Thickness-index degeneracy of ultrathin films in ellipsometry

One ellipsometric reading supplies two numbers, Ψ and Δ, and a transparent film has two unknowns, thickness and index. For a thin film on a transparent substrate, the first-order signal nevertheless contains a single combination of the two unknowns. The derivation below finds that combination, then the second-order term that separates thickness from index, and from both the errors of a joint fit.

1. Premises and conventions

A plane wave of vacuum wavelength λ arrives from air (permittivity 1) at angle φ to the normal, with 0 < φ < π/2. A uniform film of thickness d and permittivity ε lies on a thick substrate of permittivity εs. All media are isotropic, nonmagnetic and lossless, and the interfaces are flat and abrupt. Both ε and εs are real and greater than 1, with ε ≠ εs. The film index is n = √ε.

Fields vary as exp(−iωt), and z points into the sample. Abbreviations:

S = sin²φ
q = √(εs − S)
τ = 2πd/λ
N = εs − (εs + 1)S

The angle is not the Brewster angle of the bare substrate, so N ≠ 0. The reflection coefficient r_s is a ratio of electric amplitudes and r_p a ratio of magnetic amplitudes. The measured angles are defined by r_p/r_s = tanΨ exp(iΔ). The subscript 0 on Ψ and Δ marks the bare substrate. The signals caused by the film are

x = Δ − Δ0
y = ln(tanΨ/tanΨ0)

so that y + ix = ln(r_p/r_s) − ln(r_p/r_s at d = 0).

2. An equation for the surface admittance

Let U be the tangential electric field and V the tangential magnetic field times the vacuum impedance, with signs chosen so that a wave travelling into the sample has V/U > 0. With z measured in units of λ/2π, Maxwell's equations in a layer reduce to

dU/dz = i b V
dV/dz = i a U

s polarization: a = ε − S, b = 1
p polarization: a = ε, b = 1 − S/ε

The terms with S come from eliminating the field component along z.

The ratio Y = V/U is continuous at each interface and obeys dY/dz = i(a − bY²). Its value at the substrate, where there is one outgoing wave, is Y2. Moving up from the substrate through a film of thickness τ gives the surface value Y(τ):

dY/dτ = −i(a − bY²), Y(0) = Y2

s: Y2 = q, and in air Y0 = cosφ
p: Y2 = εs/q, and in air Y0 = 1/cosφ

Matching to the incident and reflected waves gives r = ±(Y0 − Y)/(Y0 + Y), with the plus sign for s and the minus sign for p. The constant sign drops out of the derivative of the logarithm:

d(ln r)/dτ = 2iY0(a − bY²)/(Y0² − Y²)

3. First order: one combination

Set Y = Y2. For s polarization, a − bY2² = ε − εs and Y0² − Y2² = 1 − εs, hence

d(ln r_s)/dτ = 2i cosφ (εs − ε)/(εs − 1)

For p polarization,

a − bY2² = (ε − εs)[εs − S(1 + εs/ε)]/(εs − S)
Y0² − Y2² = −(εs − 1)N/[(1 − S)(εs − S)]

and therefore

d(ln r_p)/dτ = 2i cosφ (εs − ε)[εs − S(1 + εs/ε)]/[(εs − 1)N]

Subtract the s result. The bracket minus N equals Sεs(ε − 1)/ε, so

x = A f(ε) τ + higher orders
f(ε) = (ε − 1)(εs − ε)/ε
A = 2 cosφ S εs/[(εs − 1)N]

The first-order coefficient is imaginary, so the film shifts Δ and leaves Ψ unchanged at this order. The angle enters through A, and the film enters through d·f(ε). Readings at further angles repeat the same product with other known factors, so to first order they cannot separate d from ε.

A small change δε is hidden by the thickness change δd = −d(f′/f)δε, where f′ = (εs − ε²)/ε². There is also a discrete ambiguity. Because f = εs + 1 − (ε + εs/ε), the permittivities ε and εs/ε give the same first-order signal at the same thickness.

4. Second order: what separates the unknowns

Differentiate d(ln r)/dτ once more and insert dY/dτ. Half the result at τ = 0 is the coefficient of τ² in ln r:

2Y0Y2(a − bY0²)(a − bY2²)/(Y0² − Y2²)²

The new factor is a − bY0² = ε − 1 for s, and (ε − 1)[1 − S(1 + 1/ε)]/(1 − S) for p. With P = 1 − S(1 + 1/ε) and Q = εs − S(1 + εs/ε), the p coefficient minus the s coefficient is

K = −2 cosφ q (ε − 1)(εs − ε)(εs P Q − N²)/[(εs − 1)²N²]

Multiplying out gives εs P Q − N² = S M/ε², where

M = [εs(εs + 1) − S(εs² + εs + 1)]ε² − εs[2εs − (εs + 1)S]ε + εs²S

K is real, so y = Kτ² + higher orders.

The orders of the remainders follow from a symmetry. Since a, b, Y0 and Y2 are real, replacing τ by −τ in the equation for Y gives the complex conjugate solution. Thus x is odd in τ and y is even. The next terms are of order τ³ in x and τ⁴ in y.

Now eliminate the thickness. To leading order y = H(ε)x², with H = K/(A f)²:

H = −q M/[2 cosφ S εs²(ε − 1)(εs − ε)]

Partial fractions make the slope simple. At ε = 1, M = −(εs − 1)N; at ε = εs, M = εs²(εs − 1)N. Therefore

M/[(ε − 1)(εs − ε)] = constant − N/(ε − 1) + εs²N/(εs − ε)

H′ = −{qN/(2 cosφ S εs²)}·{1/(ε − 1)² + εs²/(εs − ε)²}

Both terms in the last brace are positive, so H′ has no zero. For 1 < ε < εs, H is strictly monotonic: the ratio y/x² fixes ε at leading order, and x then fixes d. This also resolves the ambiguity between ε and εs/ε.

5. Errors of the joint fit

Let Ψ and Δ have small, uncorrelated errors with standard deviations σΨ and σΔ in radians, both nonzero and held fixed as d tends to zero. Then σx = σΔ. From y = ln tanΨ + constant, σy = 2σΨ/sin2Ψ, which tends to 2σΨ/sin2Ψ0. Two data determine two unknowns, so the errors follow from inverting the linearized relations

δx = A f δτ + A f′τ δε
δy = 2Kτ δτ + K′τ² δε

where primes denote derivatives with respect to ε. Using K = A²f²H, the determinant is

A(f K′ − 2f′K)τ² = A³f³H′τ²

Solving for δε gives

δε = (δy − 2Hx δx)/(x²H′)

As τ tends to zero, the δx term vanishes relative to the δy term. Inserting x = A fτ and H′ yields

σε → σy/(Γτ²)
Γ = 2 cosφ S q[(εs − ε)² + εs²(ε − 1)²]/[(εs − 1)²|N|ε²]

The index error is σn = σε/(2n), so it grows as 1/d².

The thickness error follows from the first linear relation:

δd = (λ/2π)δx/(A f) − d(f′/f)δε

The first term has a size independent of d apart from the noise itself. The second grows as 1/d, because δε grows as 1/d². For ε² ≠ εs,

σd → d σε |εs − ε²|/[ε(ε − 1)|εs − ε|]

and this grows as 1/d.

The special indices can now be read off. At ε = 1 or ε = εs the film is optically identical to a neighbouring medium, f = 0, and thickness cannot be determined. At ε = √εs, f′ = 0 and the 1/d term of the thickness error vanishes; σd then tends to the constant (λ/2π)σx/|A f|, while the index error still grows as 1/d².

If ε is known beforehand, Δ alone gives this same constant thickness error for any f ≠ 0. The divergence in thickness therefore comes from fitting the index together with it.

6. Illustration: a model oxide film on a semiconductor

Take λ = 1310 nm, φ = 65° and d = 5 nm. The model sets absorption to zero in both media. Its assumed permittivities are ε = 4 for the film and εs = 12.25 for the substrate. The assumed noise is σΨ = 0.001° and σΔ = 0.002°. The results belong to this model stack.

The formulas give N = 1.37, A = 0.553 and f = 6.19. The first-order shift of Δ is 4.70°, while the leading change of ln tanΨ is 8.24 × 10⁻⁴. The noise in that logarithm is σy = 6.94 × 10⁻⁵.

The limiting laws then give:

σε = 0.100
σn = 0.0251
σd = 0.0190 nm

At half the thickness, 2.50 nm, they give σn = 0.100 and σd = 0.0380 nm: four times the index error and twice the thickness error.

For comparison, the equation for Y can be solved without expansion. With Y1 = √(a/b) and β = τ√(ab),

Y = Y1(Y2 − iY1 tanβ)/(Y1 − iY2 tanβ)

Differentiating ln(r_p/r_s) from this solution and inverting the two linear error relations, with both noise terms kept, gives σn = 0.0251 and σd = 0.0189 nm at 5 nm. At 2.50 nm it gives σn = 0.100 and σd = 0.0379 nm.

With the film permittivity held at its assumed value, the first-order thickness error from Δ alone is 0.00213 nm, smaller than the joint-fit error at either thickness.

The divergence in thickness that comes from fitting the index as well is plotted here as the limiting law for σd against d, beside the first-order error for known permittivity. Held fixed are λ = 1310 nm, φ = 65°, ε = 4, εs = 12.25, σΨ = 0.001° and σΔ = 0.002°. The joint-fit error rises as 1/d towards thin films while the error for known permittivity stays constant, so the gap between them widens as the film gets thinner.

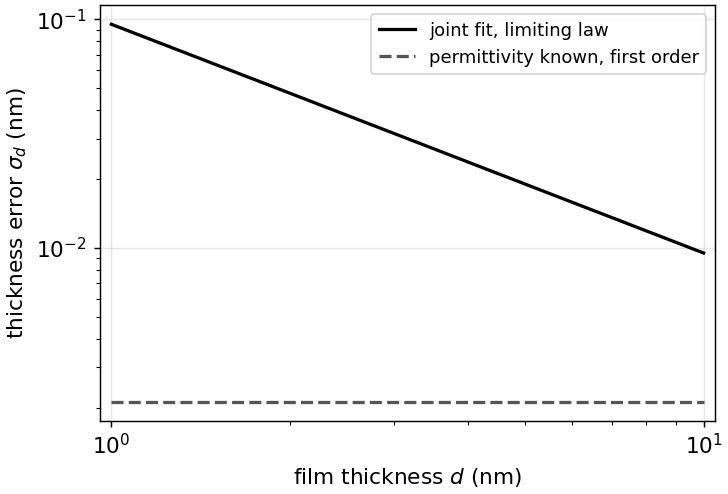

